QUANTUM THRESHOLD LAW FOR STICKING: SLOW Li ATOMS ON A Si SURFACE

The result to be derived

A slow atom approaches a surface with normal wavenumber k. Capture by the surface is described by a complex scattering length A = a − ib with b > 0. The sticking probability s then obeys

  s / k → 4b as k → 0.

Since k = √(2mE)/ħ, where m is the atom's mass and E its normal energy, s vanishes as √E.

1. Premises and conventions

The surface lies at z = 0 and the atom moves at z > 0. The surface is flat, so the motion parallel to it separates off and k refers to the normal motion alone. Time dependence is exp(−iEt/ħ), so exp(−ikz) moves towards the surface and exp(+ikz) moves away.

Let ψ(z) be the amplitude for the atom to be still in the elastic channel. Inelastic capture removes atoms from this channel, which an optical potential V(z) − iW(z) with W ≥ 0 describes. With U = (2m/ħ²)(V − iW),

  ψ″ = (U − k²)ψ, ψ(0) = 0.

V and W do not depend on energy near threshold. Every atom lost from the elastic channel counts as stuck, and none returns.

At large z, let U fall at least as fast as 1/zᵖ with p > 3. At k = 0, call the solution u, so that u″ = Uu and u(0) = 0.

Pause and predict: what does u look like far from the surface?

Where U has died away, u″ = 0 and u is a straight line. Scale its slope to 1 and call its intercept with the z axis A:

  u → z − A, A = a − ib.

The condition p > 3 makes this intercept meaningful. Inserting u ≈ z on the right of u″ = Uu gives a correction to u″ of order z¹⁻ᵖ. Two integrations give a correction to u of order z³⁻ᵖ, which vanishes at large z if p > 3. It is a further premise that the slope of u does not vanish, so that A is finite.

Pause and predict: which sign must b have if the surface absorbs?

Multiply u″ = Uu by u* and subtract the complex conjugate equation:

  d/dz (u*u′ − u u*′) = −(4im/ħ²) W|u|².

Integrate from 0 to ∞. The bracket is zero at z = 0. At infinity it is (z − A*) − (z − A) = A − A* = −2ib. Hence

  b = (2m/ħ²) ∫₀^∞ W|u|² dz.

So b is positive when W is positive anywhere that u is not zero.

The matching rule. Take a fixed distance d beyond which U is weak, and let k → 0. Between 0 and d the term k²ψ drops out, so ψ becomes proportional to u. Beyond d, the free solutions sin(kz)/k and cos(kz) are bounded in size by z and 1. The remaining tail therefore changes the intercept by an amount of order ∫_d^∞ |U|z² dz, which goes to zero as d grows because p > 3. The free wave outside, continued to small kz, must thus satisfy

  (constant term) / (coefficient of z) = −A

in the limit k → 0. Both routes use this meaning of A. They differ in the problem they solve with it.

2. First derivation: a stationary wave and its missing flux

Send in a steady beam of unit amplitude. Outside the potential,

  ψ = exp(−ikz) − S exp(ikz).

Pause and predict: if the surface reflected every atom, what would |S| be?

It would be 1. The incident flux is ħk/m and the reflected flux is |S|²ħk/m, so the captured fraction is

  s = 1 − |S|².

Step 1. Expand the outer wave at small kz:

  ψ ≈ (1 − S) − ik(1 + S)z.

Step 2. Apply the matching rule:

  (1 − S) / [−ik(1 + S)] = −A, so 1 − S = ikA(1 + S).

Step 3. Solve for S:

  S = (1 − ikA)/(1 + ikA).

Step 4. Insert A = a − ib. Then ikA = kb + ika, and

  |S|² = [(1 − kb)² + (ka)²] / [(1 + kb)² + (ka)²].

Pause and predict: when you subtract this from 1, which terms survive in the numerator?

The numerator is (1 + kb)² − (1 − kb)² = 4kb, since the terms in a cancel:

  s = 4kb / [(1 + kb)² + (ka)²].

Step 5. The matching rule was derived for k → 0, so the leading term is the part that has been proved. The denominator tends to 1, and

  s / k → 4b.

The real part a has dropped out of the leading term.

Both curves for s start out along the straight line 4kb, and the one with the larger a bends away from it sooner. They show the expression of Step 4 against kb, with A held constant and a fixed at 0 or 5b. Only their shared start at small kb has been proved; the bending merely illustrates the expression.

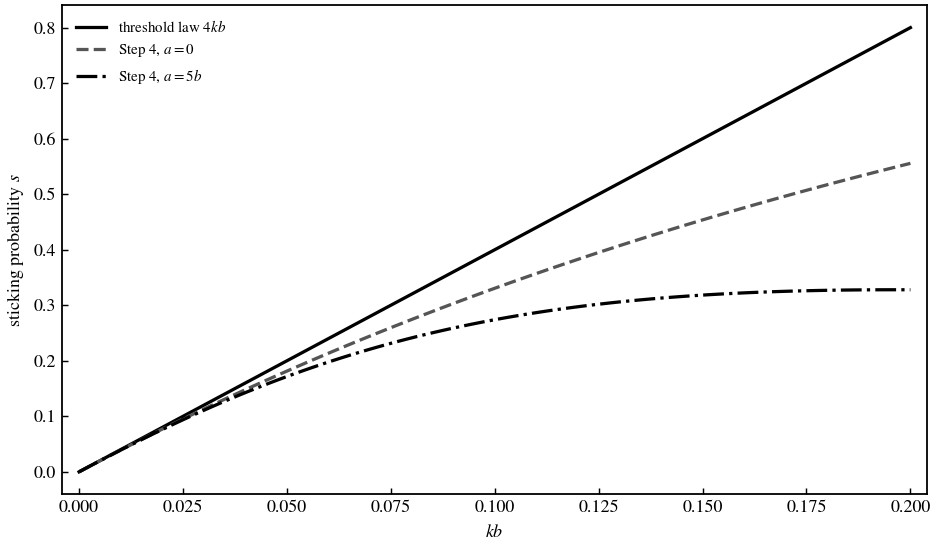

Why a power of k appears. The coefficient of z in the outer wave is −ik(1 + S), which tends to −2ik. Near the surface, therefore, ψ ≈ −2ik u, and the density there scales as 4k². The optical potential removes atoms at the rate

  (2/ħ) ∫ W|ψ|² dz = (2/ħ)(4k²)(ħ²b/2m) = 4ħk²b/m.

Division by the incident flux ħk/m returns 4kb. The capture rate falls as k² and the arrival rate as k, which leaves one power of k.

3. Second derivation: a decaying atom in a long box

Now there is no beam and no reflection amplitude. Put a lossless hard wall at z = L, far from the surface, and enclose one atom between wall and surface. Capture gives each level a finite lifetime. Counting the atom's hits on the surface turns that lifetime into a sticking probability.

Pause and predict: what must happen to the energy of a level if the probability of finding the atom decays?

It becomes complex with a negative imaginary part. The wavenumber k is then complex too, with E = ħ²k²/2m.

Step 1. The outer wave that vanishes at the wall is

  φ = sin[k(L − z)] ≈ sin(kL) − kz cos(kL) at small kz.

Step 2. The matching rule gives −tan(kL)/k = −A, that is

  tan(kL) = kA, or kL = nπ + arctan(kA), n = 1, 2, 3, …

Step 3. Define the real wavenumber q = nπ/L. Let L → ∞ at fixed q, and afterwards let q → 0. In the first limit k approaches q, so (k − q)L → arctan(qA). For small q this is qA, and therefore

  k ≈ q + qA/L, Im k ≈ −qb/L.

Step 4. The imaginary part of the energy is

  Im E = (ħ²/m) Re k · Im k ≈ −ħ²q²b/(mL).

The probability decays as exp(−Γt), with

  Γ = −2 Im E/ħ = 2ħq²b/(mL).

Pause and predict: Γ falls as 1/L. Does a longer box make the surface less sticky?

No. A longer box makes the hits rarer, as the next step shows.

Step 5. Build a wave packet from levels around q, with a spread Δq that satisfies 1/L ≪ Δq ≪ q. The packet is short compared with the box and has the well-defined speed v = ħq/m. It meets the surface once in each round trip, which lasts

  T = 2L/v = 2mL/(ħq).

In that time the probability carried by each component shrinks by the factor exp(−ΓT), with nearly the same Γ for all of them. The surviving fraction after one hit is 1 − s, so

  1 − s = exp(−ΓT), ΓT = [2ħq²b/(mL)] · [2mL/(ħq)] = 4qb.

Step 6. The length L has cancelled. As q → 0,

  s = 1 − exp(−4qb) → 4qb.

This is the first derivation's result, with q as the incident wavenumber.

4. What each route assumes

Both routes assume:
• a flat surface and separable normal motion;
• U falling at least as fast as 1/zᵖ with p > 3;
• a finite A and an energy-independent capture mechanism near threshold;
• that loss from the elastic channel means sticking, without return.

The first route also assumes:
• a steady incident beam, so that probabilities are ratios of fluxes;
• real k and E, with absorption showing up as |S| < 1.

The second route also assumes:
• a lossless far wall, so that all decay comes from the surface;
• the order of limits L → ∞ first and q → 0 second;
• a packet narrow in wavenumber and short compared with the box, so that hits can be counted one by one;
• that the matching rule holds for slightly complex k. Here |Im k|L tends to qb, which vanishes with q, so the bounds on the free solutions change by a factor that tends to 1.

5. Worked model: Li facing Si

Take a Li atom of mass 7.016 amu and the model potential V = −C₄/z⁴ with an assumed coefficient C₄ = 0.4 eV nm⁴ for Li facing Si. Let every atom that reaches the surface be captured. In place of W and the condition ψ(0) = 0, the model then demands a purely inward-moving wave as z → 0. The exponent p = 4 meets the condition p > 3.

Define β = √(2mC₄)/ħ. At zero energy the equation is u″ = −(β²/z⁴)u.

Pause and predict: the function u = z exp(iβ/z) solves this equation. Does it move inwards or outwards?

Its phase β/z grows as z shrinks, so it moves inwards, as required. To verify the solution, differentiate twice:

  u′ = (1 − iβ/z) exp(iβ/z),
  u″ = −(β²/z³) exp(iβ/z) = −(β²/z⁴)u.

At large z, u → z + iβ. Comparison with z − a + ib gives

  a = 0, b = β.

For the model atom b = 366 nm. The threshold law becomes

  s ≈ 4kβ = 8m√(E C₄)/ħ².

With k = mv/ħ, three chosen normal speeds v give:

Speed (mm/s) | Normal energy (eV) | 4kb
0.1 | 3.64 × 10⁻¹⁶ | 0.0162
0.2 | 1.45 × 10⁻¹⁵ | 0.0324
0.4 | 5.82 × 10⁻¹⁵ | 0.0648

Doubling the speed multiplies the energy by four and the leading-order sticking probability by two. At the highest speed kb = 0.0162, which is below 1/50. These values belong to the model with its assumed C₄.

6. Try it yourself

Question 1. Two surfaces have the same b but different a. How do their threshold laws compare?

Answer. Both give s/k → 4b, because a enters the denominator of s through (ka)², which vanishes as k → 0.

Question 2. Li atoms arrive from a classical ideal gas at temperature T. How does the mean sticking probability s̄ vary with T as T → 0?

Answer. Among the atoms that strike the surface, the normal energy has the distribution exp(−E/k_BT)/(k_BT). Put x = E/(k_BT) and average the threshold law:

  s̄ ≈ (4b/ħ)√(2mk_BT) ∫₀^∞ √x exp(−x) dx.

The integral equals √π/2, so

  s̄ ≈ 2b√(2πmk_BT)/ħ.

The mean sticking probability therefore vanishes as √T.